# BCS free energy by coupling-constant integration

## Model and result

Consider a uniform metal of volume $L^3$, with $L\to\infty$, in zero magnetic field at fixed temperature $T$ and chemical potential $\mu$. With $\tau=k_BT$, its grand potential per unit volume is $\Omega=-(\tau/L^3)\ln\mathrm{Tr}\,e^{-H/\tau}$. We take the reduced BCS Hamiltonian

$$H=\sum_{\mathbf k}\xi_{\mathbf k}\,n_{\mathbf k}-\frac{V}{L^3}B^\dagger B,\qquad B={\sum_{\mathbf k}}'\,b_{\mathbf k}.\tag{1}$$

Here $\xi_{\mathbf k}=\xi_{-\mathbf k}$ is the electron energy measured from $\mu$. The operator $n_{\mathbf k}$ counts the electrons in the pair of levels $(\mathbf k\uparrow,-\mathbf k\downarrow)$, and $b_{\mathbf k}=c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}$ removes both. Each pair has four states: empty $|0\rangle$, full $|2\rangle$, and two singly occupied states. Phases are chosen so that $b|2\rangle=|0\rangle$.

The attraction $V>0$ acts in the shell $|\xi|<W$, marked by the prime. The density of states $N_0$, **per spin** and per unit volume, is constant there, so $L^{-3}\sum'\to N_0\int_{-W}^{W}d\xi$. We abbreviate

$$f(E)=\frac1{e^{E/\tau}+1},\qquad \ell(E)=\ln\left(1+e^{-E/\tau}\right),$$

which obey $1-2f=\tanh(E/2\tau)$ and $\tau\,d\ell/dE=-f$.

Let $\Delta$ be the gap at temperature $T$, $\Delta_0$ the gap at $T=0$, and $E=\sqrt{\xi^2+\Delta^2}$. The subscript $s$ denotes the paired state and $n$ the normal gas with $V=0$. Weak coupling means $W/\Delta_0\to\infty$ at fixed $\Delta_0$ and $\tau$. In this limit both routes below give, for $T$ below the transition temperature $T_c$,

$$\boxed{\begin{aligned}\Omega_s-\Omega_n={}&-N_0\Delta^2\left[\frac12+\ln\frac{\Delta_0}{\Delta}\right]\\&-4N_0k_BT\int_0^\infty d\xi\,\ln\left(1+e^{-E/k_BT}\right)+\frac{\pi^2}{3}N_0(k_BT)^2.\end{aligned}}\tag{2}$$

At $T=0$ the last two terms vanish and $\Delta=\Delta_0$, which leaves $-N_0\Delta_0^2/2$.

## Derivation 1: switching on the attraction

### The derivative with respect to the coupling

Replace $V$ by a variable $V'$ that rises from $0$ to $V$ at fixed $T$ and $\mu$. The cyclic property of the trace gives the thermal Pauli-Feynman-Hellmann theorem,

$$\frac{\partial\Omega}{\partial V'}=\frac1{L^3}\left\langle\frac{\partial H}{\partial V'}\right\rangle=-\frac{\langle B^\dagger B\rangle}{L^6}.$$

Now adopt the mean-field premise: replace $\langle B^\dagger B\rangle$ by $\langle B\rangle_D^2$. This average is taken with each pair governed by $h=\xi n-D(b+b^\dagger)$, where the real field $D\ge0$ satisfies $D=V'\langle B\rangle_D/L^3$. Then

$$d\Omega=-\frac{D^2}{V'^2}\,dV'=D^2\,d\!\left(\frac1{V'}\right).\tag{3}$$

### The gap at each coupling

In the basis $|0\rangle,|2\rangle$,

$$h=\begin{pmatrix}0&-D\\-D&2\xi\end{pmatrix}.$$

Its eigenvalues are $\xi\mp E_D$, with $E_D=\sqrt{\xi^2+D^2}$, and the eigenstates have $\langle b\rangle=\pm D/2E_D$. The two singly occupied states have energy $\xi$ and $\langle b\rangle=0$. Boltzmann weighting of all four gives

$$\langle b\rangle_D=\frac{D}{2E_D}\,\frac{2\sinh(E_D/\tau)}{2+2\cosh(E_D/\tau)}=\frac{D}{2E_D}\tanh\frac{E_D}{2\tau}.$$

Self-consistency therefore requires either $D=0$ or

$$\frac1{V'}=g(D)\equiv N_0\int_0^W\frac{d\xi}{E_D}\tanh\frac{E_D}{2\tau}.\tag{4}$$

Because $\tanh x/x$ decreases for $x>0$, $g$ decreases with $D$. For $V'<1/g(0)$ equation (4) has no solution, so $D=0$ and $\Omega$ stays at $\Omega_n$. Beyond this threshold we follow the nonzero solution, which grows continuously from $0$ to $\Delta$ at $V'=V$. The condition $g(0)=1/V$ defines $T_c$. Integrating (3) with $D$ as the variable gives

$$\Omega_s-\Omega_n=\int_0^\Delta dD\,D^2\,\frac{d(1/V')}{dD}=\int_0^\Delta dD\,D^2g'(D).\tag{5}$$

The integrand is negative, so pairing lowers the grand potential.

### Evaluating the integral

Insert $\tanh=1-2f$ in (4). The first part integrates to $\operatorname{arsinh}(W/D)$, which becomes $\ln(2W/D)$ at weak coupling:

$$\frac{g(D)}{N_0}=\ln\frac{2W}{D}-J(D),\qquad J(D)=2\int_0^\infty\frac{f(E_D)}{E_D}\,d\xi.\tag{6}$$

At $T=0$, $J$ vanishes and $1/(N_0V)=\ln(2W/\Delta_0)$. The gap equation $g(\Delta)=1/V$ then reads

$$\ln\frac{\Delta_0}{\Delta}=J(\Delta).\tag{7}$$

Put $g'=-N_0(1/D+J')$ into (5) and integrate the $J'$ term by parts:

$$\frac{\Omega_s-\Omega_n}{N_0}=-\frac{\Delta^2}{2}-\Delta^2J(\Delta)+2\int_0^\Delta D\,J(D)\,dD.\tag{8}$$

There is no contribution from the lower boundary. Indeed $g(0)$ is finite for $T>0$, so by (6) $J$ grows as $\ln(1/D)$ and $D^2J\to0$.

In the remaining integral, exchange the order of integration and use $D\,dD=E_D\,dE_D$ at fixed $\xi$:

$$2\int_0^\Delta DJ\,dD=4\int_0^\infty d\xi\int_\xi^{E}f(E')\,dE'=4\tau\int_0^\infty\left[\ell(\xi)-\ell(E)\right]d\xi.$$

Expanding the logarithm gives

$$\int_0^\infty\ell(\xi)\,d\xi=\tau\sum_{m=1}^\infty\frac{(-1)^{m+1}}{m^2}=\frac{\pi^2\tau}{12}.\tag{9}$$

Substituting these two results and (7) into (8) yields (2).

## Derivation 2: energy and entropy at fixed coupling

### A trial state

The Gibbs variational principle states that every normalized density operator $\rho$ satisfies

$$\Omega\le\Phi=L^{-3}\left(\mathrm{Tr}\,\rho H+\tau\,\mathrm{Tr}\,\rho\ln\rho\right).$$

Choose $\rho$ as a product over pairs. Each pair has its own angle $\theta$ and probability $p$, and occupies four orthonormal states as follows.

| State | Probability |
|---|---|
| $\cos\theta\,\lvert0\rangle+\sin\theta\,\lvert2\rangle$ | $(1-p)^2$ |
| each singly occupied state | $p(1-p)$ |
| $-\sin\theta\,\lvert0\rangle+\cos\theta\,\lvert2\rangle$ | $p^2$ |

Weighting with these probabilities gives

$$\langle n\rangle=1-(1-2p)\cos2\theta,\qquad\langle b\rangle=\tfrac12(1-2p)\sin2\theta.$$

The entropy of a pair is $2k_B\sigma(p)$, with $\sigma=-p\ln p-(1-p)\ln(1-p)$.

In a product state, $\langle b^\dagger_{\mathbf k}b_{\mathbf k'}\rangle$ factorizes for $\mathbf k\ne\mathbf k'$. The $2N_0WL^3$ diagonal terms are each at most one and enter $\Phi$ with the factor $V/L^6$, so they vanish as $L\to\infty$. Hence

$$\Phi=\frac1{L^3}\sum_{\mathbf k}\left[\xi\langle n\rangle-2\tau\sigma(p)\right]-\frac{\Delta^2}{V},\qquad\Delta\equiv\frac{V}{L^3}{\sum_{\mathbf k}}'\langle b\rangle.\tag{10}$$

### The stationary point

Setting the derivatives with respect to $\theta$ and $p$ to zero for a pair in the shell gives

$$(1-2p)\left(\xi\sin2\theta-\Delta\cos2\theta\right)=0,$$

$$\xi\cos2\theta+\Delta\sin2\theta+\tau\ln\frac{p}{1-p}=0.$$

These are solved by $\cos2\theta=\xi/E$, $\sin2\theta=\Delta/E$ and $p=f(E)$. Outside the shell the same solution holds with $\Delta=0$. For nonzero $\Delta$, its definition in (10) becomes

$$\frac1V=\frac1{L^3}{\sum_{\mathbf k}}'\,\frac{1-2f(E)}{2E}.\tag{11}$$

At $T=0$ this gives $1/(N_0V)=\operatorname{arsinh}(W/\Delta_0)$.

### The stationary value

Use $\xi^2=E^2-\Delta^2$ in the energy and $\tau\sigma(f)=Ef+\tau\ell(E)$ in the entropy. The terms $2Ef$ cancel, leaving

$$\xi\langle n\rangle-2\tau\sigma=\xi-E-2\tau\ell(E)+\frac{\Delta^2}{E}(1-2f).$$

By (11), the last term contributes $2\Delta^2/V$ to $\Phi$. Together with the interaction term in (10) it leaves $+\Delta^2/V$.

For $\Delta=0$ each pair contributes $\xi-|\xi|-2\tau\ell(|\xi|)=-2\tau\ell(\xi)$, the grand potential of two free levels, so $\Phi=\Omega_n$. Take the paired stationary value as $\Omega_s$ and subtract. The states outside the shell cancel:

$$\Omega_s-\Omega_n=\frac{\Delta^2}{V}-2N_0\int_0^W(E-\xi)\,d\xi-4N_0\tau\int_0^W\left[\ell(E)-\ell(\xi)\right]d\xi.\tag{12}$$

The first integral is elementary:

$$2\int_0^W(E-\xi)\,d\xi=W\sqrt{W^2+\Delta^2}-W^2+\Delta^2\operatorname{arsinh}\frac W\Delta.$$

At weak coupling it becomes $\Delta^2[\tfrac12+\ln(2W/\Delta)]$, while $\Delta^2/V$ becomes $N_0\Delta^2\ln(2W/\Delta_0)$. The cutoff cancels between them, leaving the first term of (2). Extending the thermal integral to infinity and using the series (9) supplies the other two terms.

## What each route assumes

**Both routes** use the Hamiltonian (1), a constant $N_0$ in a shell symmetric about $\mu$, a uniform real gap, zero field and infinite volume. Equations (5) and (12) hold at finite $W$. Weak coupling enters when they are reduced to (2).

**Coupling-constant integration** assumes the mean-field factorization at every coupling between $0$ and $V$. It holds $T$, $\mu$, $W$ and the band energies fixed along the path. It also takes $\Omega$ to be continuous and the system to follow the nonzero solution of (4) wherever that exists. It needs no expression for the entropy.

**The variational route** works at the single coupling $V$ and assumes the product form of $\rho$, from which the factorization follows. It shows that (12) is an upper bound on $\Omega-\Omega_n$ for the Hamiltonian (1). Identifying that bound with $\Omega_s-\Omega_n$ is its mean-field premise.

To see why the routes agree, replace $\Delta$ by a free variable $D$ on the right of (12) and call the result $\Psi(D)$. Differentiation gives $\Psi'(D)=2D[1/V-g(D)]$, and $\Psi(0)=0$. With $g(\Delta)=1/V$, integration by parts gives

$$\Psi(\Delta)=\Delta^2g(\Delta)-\int_0^\Delta2D\,g\,dD=\int_0^\Delta D^2g'\,dD,$$

which is (5).

The agreement of the two routes can be seen by plotting $\Psi(D)$, here at four temperatures with the assumed cutoff $W/\Delta_0=$ 32.9 of the worked example below. At $T_c/2$ the minimum lies at the gap that solves (4), and its value, -0.261 in units of $N_0\Delta_0^2$, is the coupling-constant integral (5). As $T$ rises the minimum becomes shallower and moves to smaller $D$, reaching $D=0$ at $T_c$.

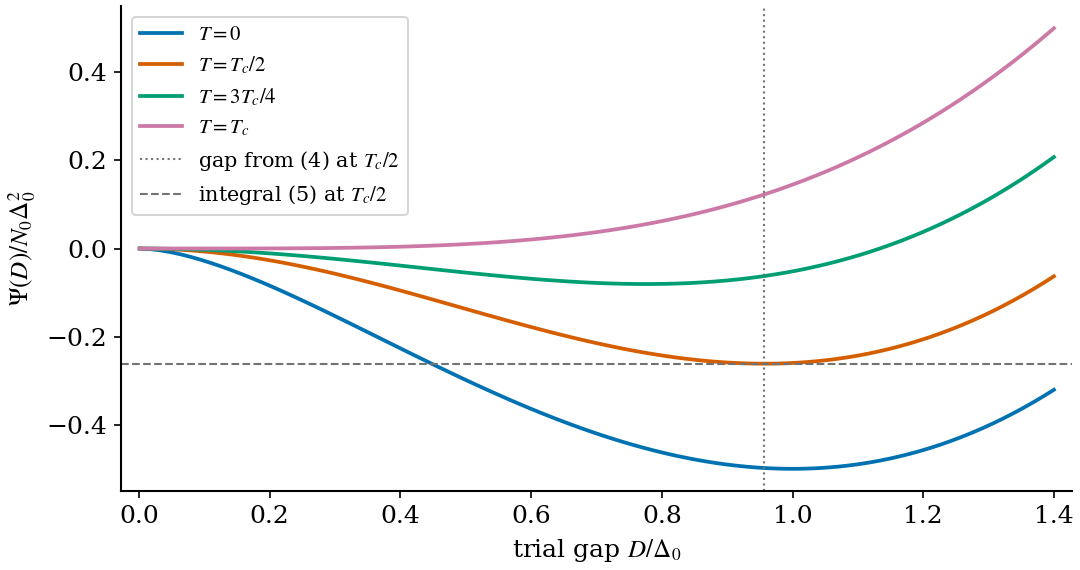

Since $\langle n\rangle-1$ is odd in $\xi$, both states have the same electron density at the same $\mu$. Equation (2) is therefore also the difference of their Helmholtz free energies per unit volume.

## Worked example: a model metal line

Take a superconducting on-chip metal line, treated as bulk material, with assumed parameters $T_c=$ 4 K and $N_0=$ 10²² eV⁻¹ cm⁻³. Its operating point is $T/T_c=$ 0.5. All the numbers below belong to this model.

To relate $\Delta_0$ to $T_c$, set $D=0$ in (4) and integrate by parts. At weak coupling,

$$\frac1{N_0V}=\ln\frac{W}{2k_BT_c}-\int_0^\infty\frac{\ln x}{\cosh^2x}\,dx=\ln\frac{2e^\gamma W}{\pi k_BT_c},$$

where $\gamma$ is Euler's constant. Comparison with $\ln(2W/\Delta_0)$ gives $\Delta_0=\pi e^{-\gamma}k_BT_c=$ 0.608 meV. Solving (7) at the operating point gives $\Delta/\Delta_0=$ 0.957, and (2) then has these terms.

| Term of (2) | In units of $N_0\Delta_0^2$ | In J/m³ |
|---|---|---|
| First: gap term | -0.498 | -295.0 |
| Second: thermal excitations of the paired state | -0.028 | -16.3 |
| Third: subtracted thermal part of the normal state | 0.264 | 156.6 |
| Sum | -0.261 | -154.8 |

The gap lies 4.3% below its value at $T=0$, but the condensation energy $\Omega_n-\Omega_s$ lies 48% below its own. The third term dominates this change: thermal excitation lowers $\Omega_n$ more than it lowers the gapped $\Omega_s$.

Define the thermodynamic critical field by $B_c^2/2\mu_0=\Omega_n-\Omega_s$. Then $B_c=$ 19.7 mT at the operating point and 27.3 mT at $T=0$.

Finally, keep $\Delta_0$ and $T$ fixed and take a finite assumed cutoff $W=$ 20 meV, so that $N_0V=1/\operatorname{arsinh}(W/\Delta_0)=$ 0.239. With the gap obtained from (4), numerical integration of (5) gives -0.26129 in units of $N_0\Delta_0^2$, and (12) gives -0.26129. The weak-coupling formula (2) gives -0.26141, which differs from these by 0.044%.